Comments on coupled response in frozen-density embedding, with the 3s–3p splitting of a model Mg···Mg pair

Conventions. Formulas are in atomic units. Subsystems A and B are spin-restricted closed shells with real orbitals and no spin–orbit coupling; ρ = ρ_A + ρ_B. Excitations are singlets. A product such as χδv implies integration over the shared position, and χ is defined by δρ = χδv. The same external change δv acts on both subsystems. T_s is the non-interacting kinetic energy functional, and f_T and f_xc are the second functional derivatives of T_s and E_xc. Superscript u means "uncoupled": the other subsystem's density stays frozen.

The result under comment:

χ_A = χ_A^u + χ_A^u Σ_(B≠A) K_AB χ_B,  K_AB = 1/r₁₂ + f_xc[ρ] + f_T[ρ].

FIRST DERIVATION: VARY THE EMBEDDED POTENTIALS

Comment 1, on where K_AB comes from.
The orbitals of A move in the potential

v_A = v + v_H[ρ] + v_xc[ρ] + δT_s[ρ]/δρ − δT_s[ρ_A]/δρ_A,

where v contains the nuclei of both subsystems. The last term depends on ρ_A alone. Varying ρ_B therefore gives the K_AB above, while varying ρ_A gives

K_AA = 1/r₁₂ + f_xc[ρ] + f_T[ρ] − f_T[ρ_A].

Comment 2, on which χ stands on the right.
Let χ_A^s be the response of A's embedded orbitals to a change of v_A. Then

δρ_A = χ_A^s (δv + K_AA δρ_A + K_AB δρ_B).

Collect δρ_A on the left and define χ_A^u = (1 − χ_A^s K_AA)⁻¹ χ_A^s. This leaves

δρ_A = χ_A^u (δv + K_AB δρ_B).

Insert δρ_A = χ_A δv and δρ_B = χ_B δv, and the result follows; more subsystems add more terms to the sum. The χ_B on the right is the coupled response, not χ_B^u. The response of the whole is χ = Σ_A χ_A.

Comment 3, on the splitting.
Let K be real, symmetric and independent of frequency. Let A and B be mirror images, so that matching transitions share one uncoupled frequency ω₀. Keep this transition alone in each subsystem. Its pole defines the real transition density d_A:

χ_A^u = 2ω₀ |d_A⟩⟨d_A| / (ω² − ω₀²).

A free oscillation has δv = 0 and δρ_A = x_A d_A, δρ_B = x_B d_B. With V = ⟨d_A|K_AB|d_B⟩, Comment 2 becomes

(ω² − ω₀²) x_A = 2ω₀V x_B,
(ω² − ω₀²) x_B = 2ω₀V x_A.

Hence x_B = ±x_A and

ω_±² = ω₀² ± 2ω₀V.

For 2|V| < ω₀ both frequencies are real, and expansion of the roots gives

|ω₊ − ω₋| = 2|V| + |V|³/ω₀² + …

The splitting 2|V| is thus the first-order term in V/ω₀.

The expansion of the roots is illustrated by plotting both mode frequencies, in units of ω₀, against |V|/ω₀, together with their first-order forms ω₀ ± |V|. Both roots fall below their first-order lines, and these shifts partly cancel in the splitting. The lower root reaches zero at 2|V| = ω₀, where the first-order line is still at half of ω₀.

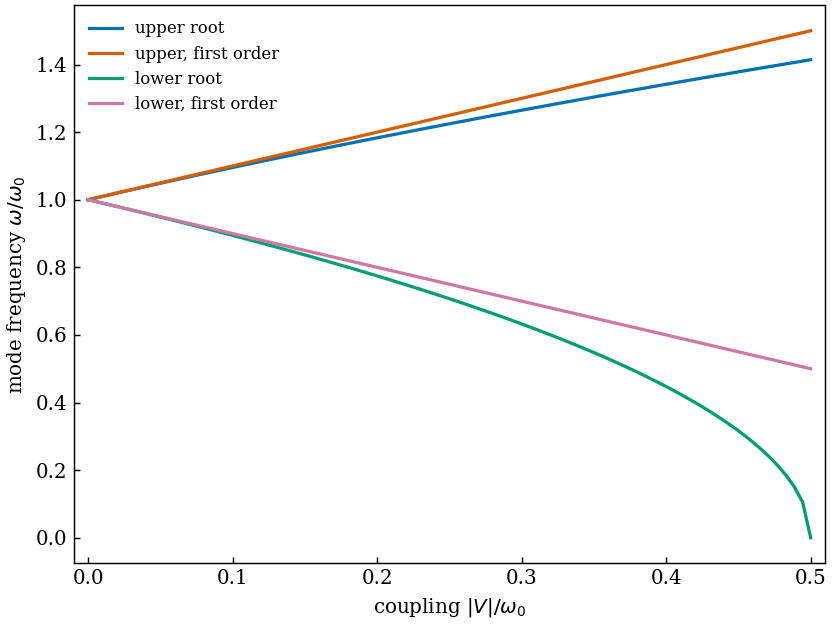

SECOND DERIVATION: NORMAL MODES OF THE ENERGY FUNCTIONAL

Comment 4, on the coordinates.
Start from the energy E = T_A + T_B + G[ρ_A, ρ_B]. T_A and T_B are orbital kinetic energies. G holds the external, Hartree and exchange–correlation energies and T_s[ρ] − T_s[ρ_A] − T_s[ρ_B]. Make the action

∫dt { Σ_i 2 Re⟨ψ_i|i∂_t ψ_i⟩ − E }

stationary. Within each subsystem write ψ_i = φ_i + Σ_a c_ia φ_a, plus second-order terms in the occupied space that keep the orbitals orthonormal. Set c_ia = (q_ia + i p_ia)/2. Up to a total time derivative, the first term of the action becomes Σ p q̇. The first-order density is δρ = 2Σ q_ia φ_iφ_a, so p does not enter it.

Comment 5, on the second-order energy.
Let D be the diagonal matrix of the gaps ε_a − ε_i > 0, and let k hold the integrals of K over pairs of products φ_iφ_a. The terms linear in c vanish at the stationary ground state. To second order

E₂ = ½ pᵀDp + ½ qᵀ(D + 4k)q + ∫δv δρ.

Put q = D^(1/2)Q and write δρ = PQ, where P has the columns 2D^(1/2)φ_iφ_a. Hamilton's equations at frequency ω give

(ω² − W)Q = Pᵀδv,  W = D² + 4D^(1/2) k D^(1/2).

Comment 6, on recovering the coupled equation.
Split W into W₀, which is block-diagonal in the subsystems, and the rest, whose AB block is P_Aᵀ K_AB P_B. The resolvent identity reads

(ω² − W)⁻¹ = (ω² − W₀)⁻¹ + (ω² − W₀)⁻¹ (W − W₀)(ω² − W)⁻¹.

Multiply by P_A on the left and by Pᵀ on the right. Since χ_A^u = P_A(ω² − W₀)⁻¹P_Aᵀ, the product is χ_A = χ_A^u + χ_A^u K_AB χ_B, now without any embedded potential being varied.

Comment 7, on the factor in V.
Let U be a normalised eigenvector of the A block of W₀ with eigenvalue ω₀². Define d_A = P_A U/√(2ω₀), and d_B likewise. The coupling between the two modes is then 2ω₀⟨d_A|K_AB|d_B⟩ = 2ω₀V. The two-mode matrix has diagonal ω₀² and off-diagonal 2ω₀V, so its eigenvalues are ω₀² ± 2ω₀V. For a single transition with K_AA = 0 the definition reduces to d_A = √2 φ_iφ_a; the √2 belongs to the singlet.

Comment 8, on charge transfer.
Let W contain N_A + N_B transitions, each from an occupied orbital to a virtual orbital localised on the same subsystem. With a frequency-independent K there are N_A + N_B squared frequencies, and no coordinate moves an electron from A to B. Inter-subsystem charge-transfer poles are then absent.

The coupled equation alone does not imply this. Let f_T depend on frequency and equal minus the inverse Kohn–Sham response, for ρ and for ρ_A, and let the inverses exist. With F = 1/r₁₂ + f_xc,

K_AA = F − (χ^s)⁻¹ + (χ_A^s)⁻¹,  so  χ_A^u = [(χ^s)⁻¹ − F]⁻¹.

This is the response of the whole pair, and its χ^s includes transitions from orbitals on A to orbitals on B. The frequency dependence of f_T carries them.

THE s–p PAIR

Comment 9, on the long-range limit.
Orthogonality of φ_i and φ_a gives ∫d_A = 0, so the leading Coulomb term couples two dipoles μ:

V → κμ²/R³,  κ = 1 − 3cos²θ,

for parallel dipoles at angle θ to the axis. The p shell gives one σ component with κ = −2 and two π components with κ = 1. Axial symmetry keeps the three apart. There are therefore two splittings, which tend to 4μ²/R³ (σ) and 2μ²/R³ (π).

The local kernels need a separate argument, because they grow where ρ is small. Take Thomas–Fermi kinetic energy and Dirac exchange:

f_T = ⅓(3π²)^(2/3) ρ^(−1/3) δ(r₁ − r₂),
f_x = −⅓(3/π)^(1/3) ρ^(−2/3) δ(r₁ − r₂).

Since ρ ≥ 2(ρ_Aρ_B)^(1/2), the kinetic integrand is bounded by a constant times the product of |d_A|ρ_A^(−1/6) and |d_B|ρ_B^(−1/6). For exchange the exponents are −1/3. If these factors are bounded and decay exponentially, both integrals decay exponentially with R and leave the R⁻³ term unchanged.

Comment 10, on a worked case.
Replace two magnesium atoms in a deposition vapour by a model: two 3s electrons and one 3p shell per atom. Each atom has the density 2g, with g = π^(−3/2) b⁻³ exp(−r²/b²), and the transition density d = 2μzg/b² for σ, with x in place of z for π. The assumed parameters are b = 2.5 a₀, μ = 2.4 e·a₀ and ω₀ = 4 eV for all components. The separation is R = 12 a₀. The kernel is 1/r₁₂ + f_x + f_T from Comment 9.

Fourier integration gives J(R) = erf(R/(√2 b))/R for the Coulomb energy of two unit Gaussians. Because d = −μ∂g/∂z, the Coulomb parts of V are −μ²J″(R) for σ and −μ²J′(R)/R for π. The local parts are integrals of d_A d_B times the kernels. All values are in meV:

σ component
  point dipoles, −2μ²/R³: −181
  Coulomb part: −181
  kinetic part: −1.20
  exchange part: 2.34
  V: −180
  2|V|: 360.4
  splitting from the roots: 360.7

π component
  point dipoles, μ²/R³: 90.7
  Coulomb part: 90.7
  kinetic part: 0.0644
  exchange part: −0.155
  V: 90.6
  2|V|: 181.2
  splitting from the roots: 181.3

The in-phase mode, x_A = x_B, carries the transition dipole. It is the lower mode for σ, where V < 0, and the upper mode for π, where V > 0. These numbers belong to the model.

WHAT EACH ROUTE ASSUMES

First derivation. The embedded potentials are differentiable in the densities, and 1 − χ_A^s K_AA is invertible. Up to the coupled equation K may depend on frequency. The splitting further takes K real, symmetric and frequency-independent, the subsystems mirror-related, and one transition kept in each.

Second derivation. One energy functional governs both subsystems at each instant, so K is symmetric and frequency-independent from the start. The orbitals are real, the gaps positive and the transition space discrete. The splitting again takes mirror symmetry and one mode per subsystem. The absence of charge-transfer poles also takes virtual orbitals localised on their own subsystem.